Filled Landau levels: the exchange hole at ν = 2 and its response

QUESTION

An electron layer fills the lowest Landau level with both spins, so that the filling factor is ν = 2. How do its correlations and exchange energy respond if we (1) double field and density together, (2) raise the effective mass, (3) polarise the spins, (4) halve the field at fixed density, or (5) add a metal gate?

MODEL AND CONVENTIONS

Electrons of charge −e move in an infinite plane of zero thickness, in a perpendicular field B > 0, at zero temperature. The band is parabolic and isotropic with mass m*, without disorder or spin-orbit coupling. The state is the Slater determinant that is the ground state without interaction. The Coulomb interaction, in a medium of dielectric constant κ, enters the energy to first order.

The magnetic length is ℓ = √(ħ/eB) and the Coulomb scale is U = e²/(4πε₀κℓ). The level spacing is ħω = ħeB/m*, and the Zeeman splitting is Δ = γeħB/(2mₑ), with γ the magnitude of the Landé factor. The lower spin state is called ↑. The ratio Δ/ħω = γm*/(2mₑ) is independent of B, and ν = 2 is unpolarised when it is below 1.

We model an InGaAs channel with the assumed values m* = 0.04 mₑ, κ = 14 and γ = 4. All numbers below belong to this model.

THE PROJECTOR KERNEL

In the gauge A = (0, Bx, 0) the states of level n are

ψₙₖ = exp(iky) φₙ(x/ℓ + kℓ)/√(2πℓ),

with φₙ the normalised oscillator functions. The projector on the level has the kernel Pₙ(r,r′) = ∫ ψₙₖ(r) ψₙₖ*(r′) dk. Put s = |r − r′|, t = s²/(2ℓ²), ξ = (x − x′)/ℓ and η = (y − y′)/ℓ. Substituting u = kℓ + (x + x′)/(2ℓ) gives

Pₙ = exp(iχ) Iₙ/(2πℓ²),  χ = −(x + x′)(y − y′)/(2ℓ²),

Iₙ = ∫ exp(iuη) φₙ(u + ξ/2) φₙ(u − ξ/2) du.

Replace each oscillator function by the generating function

Σ φₙ(u) zⁿ/√(n!) = π^(−1/4) exp(−u²/2 + √2 zu − z²/2),

using z for the first and z′ for the second. The integral is then Gaussian and equals

exp[−t/2 + zz′ + z(ξ + iη)/√2 − z′(ξ − iη)/√2].

Iₙ is n! times the coefficient of (zz′)ⁿ, namely exp(−t/2) Σⱼ n!(−t)ʲ/[(j!)²(n − j)!] with j from 0 to n. The sum is the Laguerre polynomial Lₙ(t), so

Pₙ(r,r′) = exp(iχ) Lₙ(s²/2ℓ²) exp(−s²/4ℓ²)/(2πℓ²).  (1)

A gauge transformation changes χ and leaves |Pₙ| unchanged. At s = 0, equation (1) gives the density 1/(2πℓ²) per filled level and spin.

CORRELATIONS OF FILLED LEVELS

Let the lowest N↑ and N↓ levels of the two spins be full. Then ν = N↑ + N↓ and the density is ρ = ν/(2πℓ²). The density matrix D of a spin with N filled levels is the sum of their projectors, and contains the polynomial K(t) = L₀(t) + L₁(t) + … with N terms. Wick's theorem gives the spin-summed pair correlation, ρ²g = ρ² − |D↑|² − |D↓|², in which the phase cancels:

g(s) = 1 − (K↑² + K↓²) exp(−t)/ν².  (2)

The exchange hole is the density missing around an electron, h(s) = ρ[1 − g(s)]. Since d²s = 2πℓ² dt, its weight per unit t is

w(t) = 2πℓ²h = (K↑² + K↓²) exp(−t)/ν.  (3)

Integrals over t run from 0 to ∞. Orthonormality of the Lₙ gives ∫ K² exp(−t) dt = N. K is also the associated Laguerre polynomial of degree N − 1 and upper index 1, whose norm is ∫ t K² exp(−t) dt = N. Hence ∫ w dt = ∫ t w dt = 1. With K(0) = N, three rules follow:

• The hole holds exactly one electron.
• Its root-mean-square (rms) radius is √2 ℓ, whatever the number of filled levels.
• Its central depth h(0) is ρ/2 in an unpolarised state and ρ in a fully polarised one.

For wave number q > 0, with Q = q²ℓ²/2 and the Bessel function J₀, the structure factor is

S(q) = 1 − ∫ h exp(−iq·s) d²s = 1 − ∫ w J₀(2√(Qt)) dt.  (4)

It is evaluated with ∫ tʲ exp(−t) J₀(2√(Qt)) dt = j! Lⱼ(Q) exp(−Q). The exchange energy per electron is half the interaction of an electron with its hole, and excludes the electrostatic energy of the uniform density:

Eₓ = −(U/2) ∫ w dt/√(2t).  (5)

A filled spin-polarised lowest level has w = exp(−t), so

g = 1 − exp(−s²/2ℓ²),  S = 1 − exp(−q²ℓ²/2),  Eₓ = −√(π/8) U.  (6)

The unpolarised ν = 2 state has the same w, and therefore the same S and Eₓ. Opposite spins are uncorrelated, which makes g = 1 − ½ exp(−s²/2ℓ²).

Our reference is this state at B = 8 T. It has ℓ = 9.07 nm, ρ = 3.87 × 10¹¹ cm⁻², ħω = 23.2 meV, Δ = 1.85 meV and Eₓ = −7.11 meV. Each change starts from here, and S is compared at the fixed wave number q₀ = 0.110 nm⁻¹, the inverse of the reference ℓ.

CHANGE 1: DOUBLE FIELD AND DENSITY

Reasoning. The filling is unchanged, so the hole keeps its shape and shrinks with ℓ by a factor √2. Its charge lies closer, and |Eₓ| should grow by √2. At fixed q the variable Q halves, so S should fall.

Calculation. With ℓ = 6.41 nm, equation (6) gives Eₓ = −10.0 meV, a gain in magnitude of 41.4%. S(q₀) falls from 0.393 to 0.221.

CHANGE 2: RAISE THE MASS

Reasoning. The mass sets the level energies but is absent from the kernel (1). At fixed κ nothing should respond unless levels cross.

Calculation. An assumed new mass of 0.06 mₑ lowers ħω to 15.4 meV and raises Δ/ħω from 0.080 to 0.12. This is below 1, so the same levels stay full and the change in g, S and Eₓ is zero.

CHANGE 3: POLARISE THE SPINS

Raise γ above 2mₑ/m* = 50 at fixed B and ρ. Level 1↑ drops below level 0↓, giving (N↑, N↓) = (2, 0).

Reasoning. The central depth of the hole doubles while its charge and rms radius stay fixed. The potential 1/s weights the centre most, so |Eₓ| should grow. The gain should be less than a factor 2, because a hole of fixed charge cannot double everywhere.

Calculation. Now K↑ = 2 − t and w = ½(2 − t)² exp(−t). Equations (2), (4) and (5) give

g = 1 − ¼(2 − t)² exp(−t),

S = 1 − (1 + Q²/2) exp(−Q),

Eₓ = −(11/8) √(π/8) U,  (7)

where the last line uses ∫ (2 − t)² exp(−t) dt/√t = (4 − 2 + 3/4)√π. Thus g(0) falls from ½ to 0, S is lower at every q > 0, and |Eₓ| grows by 37.5%.

CHANGE 4: HALVE THE FIELD AT FIXED DENSITY

The filling becomes ν = 4, with (N↑, N↓) = (2, 2).

Reasoning. The rms radius grows by √2, so charge moves outward and |Eₓ| should fall. A uniform stretch would cost 29.3%. The central depth, however, stays at ρ/2, so the part of the hole that 1/s weights most is preserved. The loss should be much smaller than for a stretch.

Calculation. Equation (3) gives the same w as in change 3. S and Eₓ therefore follow from (7), with ℓ = 12.8 nm and U smaller by √2. Eₓ is multiplied by 11/(8√2), a loss of 2.77%.

The hole has a node at t = 2. Integrating w and tw beyond it shows that the outer ring holds exp(−2) = 13.5% of the charge but supplies 5 exp(−2) = 67.7% of the mean square radius. This ring lets the radius grow while the energy changes little.

The reference state at B = 8 T is compared with changes 1, 3 and 4 by plotting the pair correlation g(s) of equation (2) on a common scale of distance. Doubling field and density narrows the hole at fixed g(0) = ½, while polarising the spins deepens it to g(0) = 0. Halving the field at fixed density keeps g(0) = ½ and changes the core only slightly, but adds a shallow, wide ring beyond the node at s = 25.7 nm.

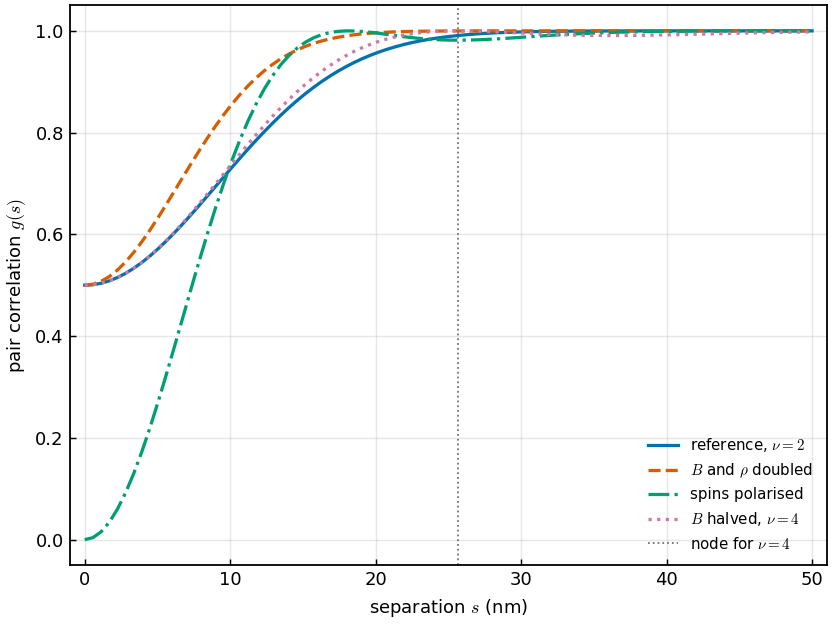

CHANGE 5: ADD A GATE

Place an ideal metal plane parallel to the layer at d = 20 nm, with the same dielectric in between and ρ held fixed. Image charges replace 1/s in the interaction by 1/s − 1/√(s² + 4d²).

Reasoning. The determinant is unchanged, and so are g and S. The electron now also sees the image of its hole, one unit of charge at depth 2d, which opposes the attraction. Eₓ should rise. Treating that image as a point gives an upper bound on the rise δEₓ. Since 1/√(s² + 4d²) is convex in s², Jensen's inequality and the rms rule give a lower bound:

Uℓ/[2√(4d² + 2ℓ²)] < δEₓ < Uℓ/(4d).

The prediction is a rise between 1.22 and 1.29 meV.

Calculation. With a = 2d²/ℓ²,

δEₓ = (U/2) ∫ exp(−t) dt/√(2t + 2a) = √(π/8) U exp(a) erfc(√a).

This is 1.23 meV, inside the bounds, and reduces |Eₓ| by 17.3%.

RESULTS

Case | g(0) | rms radius (nm) | S(q₀) | Eₓ (meV)
Reference | ½ | 12.8 | 0.393 | −7.11
1. B and ρ doubled | ½ | 9.07 | 0.221 | −10.0
2. Mass raised | ½ | 12.8 | 0.393 | −7.11
3. Spins polarised | 0 | 12.8 | 0.318 | −9.77
4. B halved | ½ | 18.1 | 0.448 | −6.91
5. Gate added | ½ | 12.8 | 0.393 | −5.88